Dear Marta,

The rate at which your gold charge loses atoms follows from one integral over the Maxwell distribution and one balance at equilibrium. Here is the calculation as a problem with its solution. The equilibrium pressure, density and sticking coefficient below are assumed, so the results belong to this model of the charge.

\section*{The problem}

A gold charge at $T=1650\,\mathrm{K}$ sits in a crucible with fixed vertical walls. Its upper surface is flat, has the area $A=2\,\mathrm{cm^2}$, and is the one place where atoms leave or arrive. The vapour consists of single atoms of mass $m=196.97$ amu. The run lasts $t=1800\,\mathrm{s}$, during which all conditions stay constant.

The model has three assumed parameters:
\begin{itemize}
\item the equilibrium vapour pressure at $T$, $p_{\mathrm{eq}}=1\,\mathrm{Pa}$;
\item the uniform density of the charge, $\rho=17\,\mathrm{g\,cm^{-3}}$;
\item the probability that an arriving atom condenses, $a=0.8$, whatever its velocity.
\end{itemize}

Some vapour returns to the charge. The returning atoms have the velocities of the inward-moving half of a Maxwellian gas at temperature $T$, without drift relative to the surface. The full gas to which this half belongs would have the pressure $p=0.2\,\mathrm{Pa}$.

\begin{enumerate}
\item[(a)] Derive the net flux $J$ of evaporating atoms and evaluate it.
\item[(b)] Find the speed at which the surface recedes, the drop in level and the mass lost during the run.
\item[(c)] Find the normal pressure $P$ that the vapour exerts on the surface. By what factor would $J$ come out wrong if $P$ were inserted in place of $p$?
\item[(d)] Now drop the assumed values of $a$ and $p_{\mathrm{eq}}$. Two made-up weighings, for runs with the same $T$, $A$ and $t$, give a loss $M_0=0.50\,\mathrm{g}$ with no returning vapour and $M_1=0.42\,\mathrm{g}$ with returning vapour at the pressure $p$ above. Find $a$ and $p_{\mathrm{eq}}$. How far can $a$ shift if each weighing is uncertain by up to $\delta=0.01\,\mathrm{g}$?
\end{enumerate}

\section*{Conventions and premises}

Let $z$ point from the charge into the vapour, and let $v$ be the $z$ component of an atom's velocity relative to the surface. $J$ counts atoms per area and time, and is positive for net evaporation. The symbol $k$ is Boltzmann's constant.

I use three premises besides the data. The equilibrium vapour is an ideal gas. The stream of atoms that evaporate depends on the temperature and state of the surface, which stay the same whatever vapour falls on it. Atoms that arrive without condensing leave again with the velocities of the outward-moving half of a Maxwellian gas at $T$.

\section*{(a) The net flux}

In a Maxwellian gas the normal velocity has the distribution
\begin{equation}
f(v)=\sqrt{\frac{m}{2\pi kT}}\;\exp\!\left(-\frac{mv^2}{2kT}\right).
\label{maxwell}
\end{equation}
An atom with $v<0$ reaches the surface within a time $dt$ if it starts within the distance $|v|\,dt$. A gas of number density $n$ therefore strikes the surface with the flux
\begin{equation}
\Phi=n\int_0^\infty v f(v)\,dv=n\bar u,
\qquad
\bar u=\sqrt{\frac{kT}{2\pi m}} .
\label{impinge}
\end{equation}
The integral was written for positive $v$ because $f$ is even. With $n=p/(kT)$ the flux becomes
\begin{equation}
\Phi=\frac{p}{kT}\sqrt{\frac{kT}{2\pi m}}
=\frac{p}{\sqrt{2\pi mkT}} .
\label{phi}
\end{equation}

Next comes the stream that the charge emits. Consider the charge in equilibrium with its vapour, at the density $n_{\mathrm{eq}}=p_{\mathrm{eq}}/(kT)$. The atoms moving outward then have the distribution $n_{\mathrm{eq}}f(v)$ for $v>0$. Of these, the atoms that arrived and failed to condense supply $(1-a)\,n_{\mathrm{eq}}f(v)$. The remainder has evaporated:
\begin{equation}
n_{\mathrm{eq}}f(v)-(1-a)\,n_{\mathrm{eq}}f(v)=a\,n_{\mathrm{eq}}f(v),
\qquad v>0 .
\label{emit}
\end{equation}
The evaporation coefficient is the evaporated flux divided by $n_{\mathrm{eq}}\bar u$. By equation (\ref{emit}) it equals the condensation coefficient $a$, so one coefficient serves both directions.

By the second premise, the evaporated stream stays the same when the returning vapour has another density $n=p/(kT)$. The outward-moving atoms then have the distribution $n_{\mathrm{out}}f(v)$ with
\begin{equation}
n_{\mathrm{out}}=a\,n_{\mathrm{eq}}+(1-a)\,n .
\label{nout}
\end{equation}
The net flux is the outward stream minus the inward one:
\begin{equation}
J=(n_{\mathrm{out}}-n)\,\bar u
=a\,(n_{\mathrm{eq}}-n)\,\bar u
=\frac{a\,(p_{\mathrm{eq}}-p)}{\sqrt{2\pi mkT}} .
\label{hkl}
\end{equation}
This is the Hertz--Knudsen--Langmuir flux. It vanishes at $p=p_{\mathrm{eq}}$ and changes sign there, so that a larger $p$ makes the charge grow.

Now the numbers. The thermal energy is $kT=142\,\mathrm{meV}$, and equation (\ref{impinge}) gives $\bar u=105\,\mathrm{m\,s^{-1}}$. Since $1\,\mathrm{Pa}=1\,\mathrm{J\,m^{-3}}$, the quotient $p_{\mathrm{eq}}/(kT)$ is a number per volume, and multiplication by a speed gives a number per area and time. At equilibrium the surface would receive
\begin{equation}
\Phi_{\mathrm{eq}}=\frac{p_{\mathrm{eq}}}{kT}\,\bar u
=\frac{(1\,\mathrm{Pa})(105\,\mathrm{m\,s^{-1}})}{142\,\mathrm{meV}}
=46.2\,\mbox{\AA}^{-2}\,\mathrm{s^{-1}} .
\end{equation}
The net flux is this value times $a$ and times the relative undersaturation:
\begin{equation}
J=a\left(1-\frac{p}{p_{\mathrm{eq}}}\right)\Phi_{\mathrm{eq}}
=0.8\left(1-\frac{0.2\,\mathrm{Pa}}{1\,\mathrm{Pa}}\right)\Phi_{\mathrm{eq}}
=29.6\,\mbox{\AA}^{-2}\,\mathrm{s^{-1}} .
\end{equation}

\section*{(b) Recession and mass loss}

Let the surface recede at the speed $v_{\mathrm{r}}$. In a time $dt$ the charge loses a layer of volume $Av_{\mathrm{r}}\,dt$ and mass $\rho Av_{\mathrm{r}}\,dt$. The same mass leaves as atoms, $mJA\,dt$. Equating the two gives
\begin{equation}
v_{\mathrm{r}}=\frac{mJ}{\rho} .
\label{recede}
\end{equation}
The mass flux is $mJ=0.967\,\mathrm{g\,m^{-2}\,s^{-1}}$. Division by the density leaves a length per time:
\begin{equation}
v_{\mathrm{r}}
=\frac{0.967\,\mathrm{g\,m^{-2}\,s^{-1}}}{17\,\mathrm{g\,cm^{-3}}}
=56.9\,\mathrm{nm\,s^{-1}} .
\end{equation}
With constant conditions and vertical walls, the level drops during the run by
\begin{equation}
v_{\mathrm{r}}t=(56.9\,\mathrm{nm\,s^{-1}})(1800\,\mathrm{s})
=0.102\,\mathrm{mm},
\end{equation}
and the mass lost is
\begin{equation}
M=mJAt
=(0.967\,\mathrm{g\,m^{-2}\,s^{-1}})(2\,\mathrm{cm^2})(1800\,\mathrm{s})
=0.348\,\mathrm{g} .
\end{equation}
The density enters the drop in level but cancels from the mass loss. Weighing the charge therefore tests $J$ without a value of $\rho$.

\section*{(c) Which pressure belongs in the formula}

The pressure $p$ describes the returning atoms. The force on the surface also contains the recoil of the departing ones. An arriving atom delivers the normal momentum $m|v|$, and a departing atom leaves a recoil of the same form. Each stream thus contributes its density times $m\int_0^\infty v^2f(v)\,dv=kT/2$, and the normal pressure is
\begin{equation}
P=\frac{kT}{2}\,(n+n_{\mathrm{out}})
=p+\frac{a}{2}\,(p_{\mathrm{eq}}-p) .
\label{normal}
\end{equation}
For your charge,
\begin{equation}
P=0.2\,\mathrm{Pa}+\frac{0.8}{2}\,(1\,\mathrm{Pa}-0.2\,\mathrm{Pa})
=0.520\,\mathrm{Pa} .
\end{equation}
Subtracting equation (\ref{normal}) from $p_{\mathrm{eq}}$ gives
\begin{equation}
p_{\mathrm{eq}}-P=\left(1-\frac a2\right)(p_{\mathrm{eq}}-p).
\label{deficit}
\end{equation}
If you put $P$ where equation (\ref{hkl}) asks for $p$, the calculated flux is too small by the factor $1-a/2=0.60$. The correct expression in terms of the normal pressure is
\begin{equation}
J=\frac{2a}{2-a}\;\frac{p_{\mathrm{eq}}-P}{\sqrt{2\pi mkT}} .
\label{schrage}
\end{equation}
Equations (\ref{hkl}) and (\ref{schrage}) describe the same flux. The different prefactors come from the two definitions of pressure.

\section*{(d) Two weighings instead of two assumptions}

Multiply equation (\ref{hkl}) by $mAt$ to obtain the two mass losses:
\begin{equation}
M_0=At\,a\,p_{\mathrm{eq}}\sqrt{\frac{m}{2\pi kT}},
\qquad
M_1=At\,a\,(p_{\mathrm{eq}}-p)\sqrt{\frac{m}{2\pi kT}} .
\label{losses}
\end{equation}
One weighing fixes a product of $a$ and a pressure difference. The second weighing separates them. In the difference $M_0-M_1$ the equilibrium pressure cancels, which leaves
\begin{equation}
a=\frac{M_0-M_1}{At\,p}\sqrt{\frac{2\pi kT}{m}} .
\label{afit}
\end{equation}
The quotient $M_1/M_0=1-p/p_{\mathrm{eq}}$ gives the other unknown:
\begin{equation}
p_{\mathrm{eq}}=\frac{M_0}{M_0-M_1}\,p .
\label{pfit}
\end{equation}

The square root in equation (\ref{afit}) is a speed, $662\,\mathrm{m\,s^{-1}}$. The fraction before it has the unit $\mathrm{kg\,m^{-2}\,s^{-1}\,Pa^{-1}}=\mathrm{s\,m^{-1}}$, so $a$ is a pure number, as it must be. The readings give
\begin{equation}
a=\frac{0.50\,\mathrm{g}-0.42\,\mathrm{g}}{(2\,\mathrm{cm^2})(1800\,\mathrm{s})(0.2\,\mathrm{Pa})}
\,(662\,\mathrm{m\,s^{-1}})
=0.735
\end{equation}
and
\begin{equation}
p_{\mathrm{eq}}=\frac{0.50\,\mathrm{g}}{0.50\,\mathrm{g}-0.42\,\mathrm{g}}\,(0.2\,\mathrm{Pa})
=1.25\,\mathrm{Pa} .
\end{equation}

If each weighing can be off by $\delta$ in either direction, the difference $M_0-M_1$ can be off by $2\delta$. Since $a$ is proportional to that difference, its relative shift is at most
\begin{equation}
\frac{2\delta}{M_0-M_1}
=\frac{2\,(0.01\,\mathrm{g})}{0.50\,\mathrm{g}-0.42\,\mathrm{g}}
=25\,\% .
\end{equation}
By equation (\ref{losses}), $M_0-M_1$ grows in proportion to $t$. For a fixed $\delta$, a run twice as long under the same constant conditions therefore halves this bound.

The plot below shows the mass loss against $p$ for $T=1650\,\mathrm{K}$, $A=2\,\mathrm{cm^2}$ and $t=1800\,\mathrm{s}$, with one line through the two readings and two lines for readings shifted by $\delta$ in opposite directions. The steepness of a line is proportional to $a$, and its zero crossing is $p_{\mathrm{eq}}$. The shifts move this crossing from $1.25\,\mathrm{Pa}$ to $1.02\,\mathrm{Pa}$ on the steeper line and to $1.63\,\mathrm{Pa}$ on the flatter one.

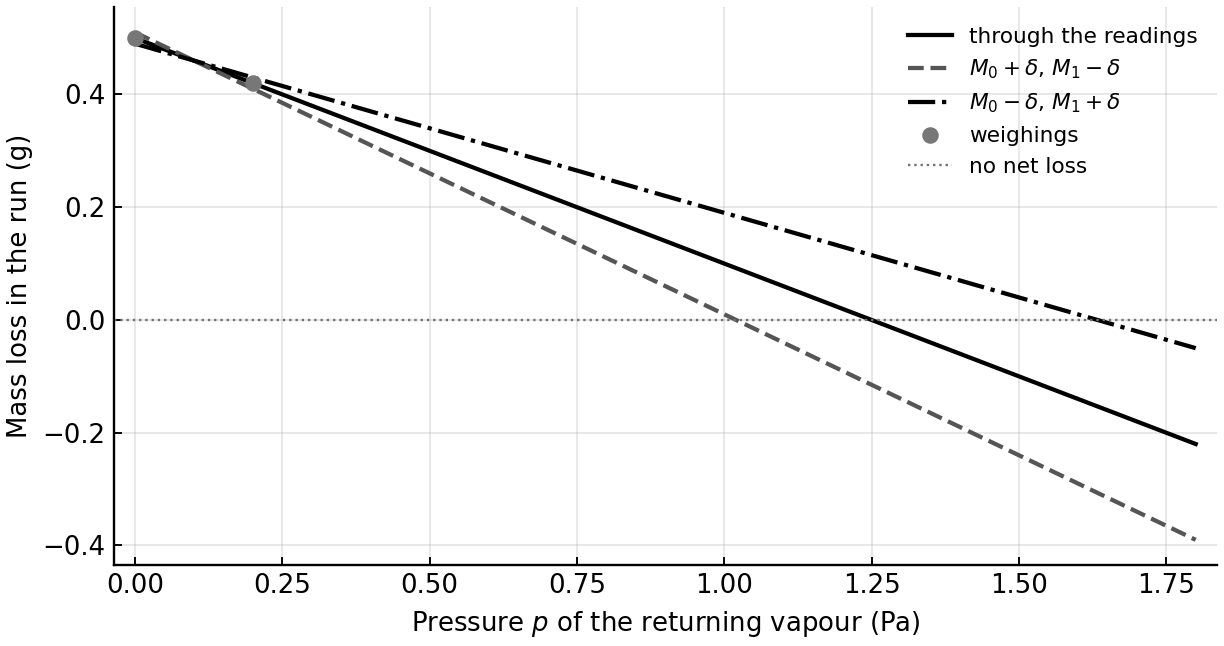

Yours,

Jonas